\section*{Where do the factors 2 and 4 in the bulging and particle-stimulated nucleation criteria come from?}

\textbf{Question.} I have a cold-rolled Al--Si blank for a sputter target. It contains coarse Si particles and a population of fine Si dispersoids. For the start of recrystallisation my notes give two criteria.

\begin{itemize}
\item Strain-induced bulging (Bailey--Hirsch): a boundary segment of length $2L$, pinned at its ends, escapes if $L>2\gamma/\Delta E$, with $\Delta E=\tfrac12 Gb^2\Delta\rho$.
\item Particle-stimulated nucleation: a nucleus of diameter $d$ in the deformation zone of a particle grows if $d>4\gamma/(P_D-P_z)$, with $P_D\approx 3\gamma_{\rm sub}/D$ for subgrains of size $D$.
\end{itemize}

Why is the hemisphere the decisive shape in the first one? Are the 2 and the 4 consistent with each other? And what do the criteria say about pinned segments with $2L=8\ \mu$m and $4\ \mu$m, and about Si particles with diameters of $6\ \mu$m and $3\ \mu$m?

\bigskip
\textbf{Answer.} The two criteria are the same statement about a sphere. In both, the diameter must exceed four times the boundary energy divided by the net driving pressure. The 2 goes with a radius, the 4 with a diameter. Here is the derivation, starting from the premises.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The migrating boundary has an energy $\gamma$ per area, independent of its orientation.
\item Each volume swept by the boundary loses a stored energy $P$ per volume. $P$ is uniform over the region considered. An energy per volume is also a pressure.
\item Fine dispersoids resist the advance with a pressure $P_z$. The boundary advances if the energy released per swept volume exceeds $P_z$.
\item The bulge is a spherical cap on a fixed circle of radius $L$, so $2L$ is the diameter of the pinned segment. The nucleus is a full sphere of diameter $d$.
\end{enumerate}

If the boundary area grows by $dA$ while the volume $dV$ is swept, the energy released is $P\,dV-\gamma\,dA$. Premise 3 then gives the condition for advance:
\begin{equation}
P-\gamma\frac{dA}{dV}>P_z .
\label{eq:advance}
\end{equation}
What remains is to find $dA/dV$ for the two shapes, and then $P$ and $P_z$.

\subsection*{The bulging segment}

Let the cap have height $h$ and radius of curvature $R$. Pythagoras gives $R^2=L^2+(R-h)^2$, hence
\begin{equation}
R=\frac{L^2+h^2}{2h}.
\label{eq:R}
\end{equation}
By Archimedes' theorem the area of the cap is $2\pi Rh$, so
\begin{equation}
A=\pi(L^2+h^2).
\end{equation}
For the volume, cut the cap into discs. At a distance $z$ below its top the disc has the squared radius $2Rz-z^2$, so
\begin{equation}
V=\int_0^h\pi(2Rz-z^2)\,dz=\pi Rh^2-\frac{\pi h^3}{3}=\frac{\pi h}{6}\,(3L^2+h^2),
\end{equation}
where the last step uses \eqref{eq:R}. Both formulas hold for $h<L$ and for $h>L$. Differentiating at fixed $L$,
\begin{equation}
\frac{dA}{dh}=2\pi h,\qquad \frac{dV}{dh}=\frac{\pi}{2}(L^2+h^2),
\end{equation}
and dividing,
\begin{equation}
\frac{dA}{dV}=\frac{4h}{L^2+h^2}=\frac{2}{R}.
\label{eq:cap}
\end{equation}

Now follow the bulge as it grows from the flat state $h=0$. The derivative
\begin{equation}
\frac{d}{dh}\left(\frac{4h}{L^2+h^2}\right)=\frac{4(L^2-h^2)}{(L^2+h^2)^2}
\end{equation}
is positive for $h<L$ and negative for $h>L$. The capillary resistance $2\gamma/R$ therefore rises until $h=L$, where the cap is a hemisphere with $R=L$, and falls afterwards. That is why the hemisphere decides: it is the most strongly curved cap that fits on the pinned circle. A boundary that satisfies \eqref{eq:advance} there satisfies it at every height.

With $P=\Delta E$, the difference in stored energy density between the material ahead of the boundary and the material left behind it, the condition at $h=L$ is $\Delta E-2\gamma/L>P_z$, or
\begin{equation}
L>\frac{2\gamma}{\Delta E-P_z}\qquad(\Delta E>P_z).
\label{eq:BH}
\end{equation}
For $P_z=0$ this is the criterion in your notes.

If $L$ is smaller than this threshold, the advance stops where the two sides of \eqref{eq:advance} are equal. Write $R^*=2\gamma/(\Delta E-P_z)$. Equality means $R=R^*$, so \eqref{eq:R} becomes $h^2-2R^*h+L^2=0$. The product of its roots is $L^2$, so one root lies below $L$ and the other above. A bulge that starts flat reaches the lower one first:
\begin{equation}
h_{\rm stop}=R^*-\sqrt{R^{*2}-L^2}.
\label{eq:stop}
\end{equation}

\textbf{The stored energy.} Take the energy of a dislocation per length as $\tfrac12Gb^2$, with shear modulus $G$ and Burgers vector length $b$. If the dislocation density (line length per volume) is higher by $\Delta\rho$ ahead of the boundary than behind it, then
\begin{equation}
\Delta E=\tfrac12 Gb^2\,\Delta\rho .
\label{eq:dE}
\end{equation}

\subsection*{The nucleus at a particle}

Suppose that a strain-free nucleus has consumed the deformation zone around a coarse particle and now faces the surrounding matrix. Then $P$ is the stored energy density $P_D$ of that matrix. For a sphere $A=\pi d^2$ and $V=\pi d^3/6$, so
\begin{equation}
\frac{dA}{dV}=\frac{2\pi d}{\pi d^2/2}=\frac{4}{d}.
\end{equation}
Condition \eqref{eq:advance} becomes $P_D-4\gamma/d>P_z$, or
\begin{equation}
d>d_c=\frac{4\gamma}{P_D-P_z}\qquad(P_D>P_z).
\label{eq:PSN}
\end{equation}
Here the resistance $4\gamma/d$ falls as soon as the sphere grows. A nucleus that can take the first step can therefore continue as long as $P_D$ and $P_z$ keep their values. Written for the diameter $2L$, criterion \eqref{eq:BH} reads $2L>4\gamma/(\Delta E-P_z)$, which has the form of \eqref{eq:PSN}. So the 2 and the 4 agree.

\textbf{The pressure $P_D$.} Model the matrix as space-filling cubic subgrains of edge $D$, with all the stored energy in their walls. A cube has six faces of area $D^2$, and each face is shared by two cubes. With a wall energy $\gamma_{\rm sub}$ per area,
\begin{equation}
P_D=\frac{\tfrac12\cdot 6D^2\gamma_{\rm sub}}{D^3}=\frac{3\gamma_{\rm sub}}{D}.
\label{eq:PD}
\end{equation}

\textbf{The pressure $P_z$.} Let the dispersoids be spheres of radius $r$ with volume fraction $f$ and randomly placed centres, and let the boundary be flat on average. Let the dispersoid surface have the same energy against both grains. The balance of tensions along the contact line then makes the boundary meet the sphere at a right angle, that is, along a radius of the sphere.

If the contact circle lies at the polar angle $\varphi$ from the direction of migration, its length is $2\pi r\sin\varphi$. The component of the boundary tension along that direction is $\gamma\cos\varphi$. The sphere holds the boundary back with the force
\begin{equation}
K=2\pi r\gamma\sin\varphi\cos\varphi=\pi r\gamma\sin2\varphi ,
\end{equation}
whose maximum is $\pi r\gamma$, at $\varphi=45^\circ$. There are $f/(\tfrac43\pi r^3)$ spheres per volume, and the boundary cuts those whose centres lie within $r$ on either side of it. Per area these are
\begin{equation}
n=2r\,\frac{f}{\tfrac43\pi r^3}=\frac{3f}{2\pi r^2}.
\end{equation}
Let each of them pull back with the maximum force. This gives the Zener pressure
\begin{equation}
P_z=n\,\pi r\gamma=\frac{3f\gamma}{2r}.
\label{eq:Pz}
\end{equation}

Inserting \eqref{eq:PD} and \eqref{eq:Pz} into \eqref{eq:PSN},
\begin{equation}
d_c=\frac{4\gamma}{\dfrac{3\gamma_{\rm sub}}{D}-\dfrac{3f\gamma}{2r}},\qquad D<\frac{2r\gamma_{\rm sub}}{f\gamma}.
\label{eq:full}
\end{equation}
The second relation is $P_D>P_z$ written out. If the subgrains are coarser than that, the matrix cannot drive a nucleus of any size past the dispersoids.

\subsection*{Numbers for your blank}

For $G$ I take the Voigt average of the elastic constants of Al at room temperature, $C_{11}=106.75$~GPa, $C_{12}=60.41$~GPa and $C_{44}=28.34$~GPa (compiled values, Blaschke):
\begin{equation}
G=\frac{C_{11}-C_{12}+3C_{44}}{5}=26.3\ \text{GPa}.
\end{equation}
The other parameters are assumed, so the results belong to a model blank:

\begin{itemize}
\item boundary energy $\gamma=0.3$~J/m$^2$ and subgrain wall energy $\gamma_{\rm sub}=0.1$~J/m$^2$;
\item Burgers vector length $b=0.3$~nm and density difference $\Delta\rho=200\ \mu$m$^{-2}$;
\item subgrain size $D=1\ \mu$m;
\item fine dispersoids with $r=50$~nm and $f=0.005$. The drag of the coarse particles is left out of the model.
\end{itemize}

The bulging segment is treated with spread-out dislocations and the nucleus with subgrain walls. These are two descriptions of stored energy for two sites, and they are not added. The dispersoids act at both sites, with $P_z=0.0450$~MPa from \eqref{eq:Pz}.

\textbf{Pinned segments.} Equation \eqref{eq:dE} gives $\Delta E=0.236$~MPa, which leaves a net pressure of $0.191$~MPa. From \eqref{eq:BH} the critical length is
\begin{equation}
2L_c=\frac{4\gamma}{\Delta E-P_z}=6.27\ \mu\text{m}.
\end{equation}
Without dispersoids it would be $5.08\ \mu$m. The segment with $2L=8\ \mu$m passes the hemisphere and keeps growing. The one with $2L=4\ \mu$m stops at the height $h_{\rm stop}=0.721\ \mu$m given by \eqref{eq:stop}.

The capillary resistance $2\gamma/R$ is plotted against the bulge height $h$ for both segments and for the critical length $2L_c$, with $\gamma=0.3$ J/m$^2$ and the net pressure $\Delta E-P_z$ fixed at $0.191$ MPa. Each curve peaks at its hemisphere, $h=L$. The peak for $2L=8\ \mu$m stays below the net pressure and the one for $2L_c$ just touches it, whereas the curve for $2L=4\ \mu$m reaches it already at $h_{\rm stop}$.

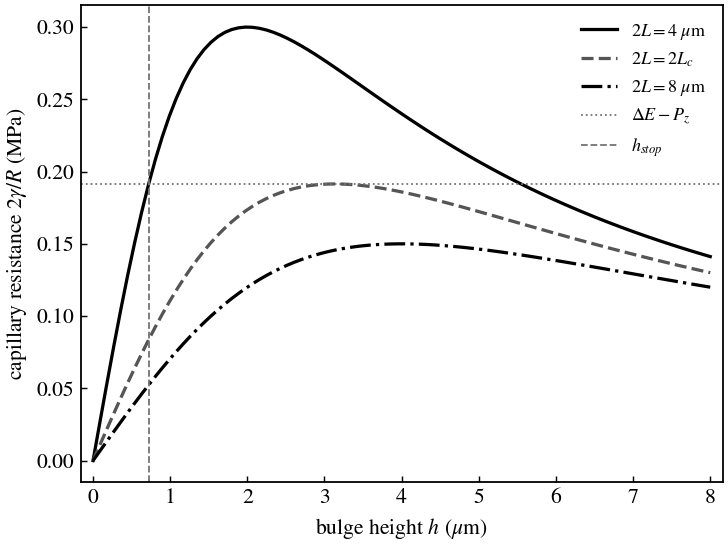

\textbf{Si particles.} Equation \eqref{eq:PD} gives $P_D=0.300$~MPa, and \eqref{eq:PSN} gives
\begin{equation}
d_c=\frac{4\gamma}{P_D-P_z}=4.71\ \mu\text{m}.
\end{equation}
To turn this into a particle size, one more assumption is needed: the nucleus that leaves the deformation zone has the diameter of the particle. Then the $6\ \mu$m particle supplies a nucleus that can grow into the matrix, and the $3\ \mu$m particle does not.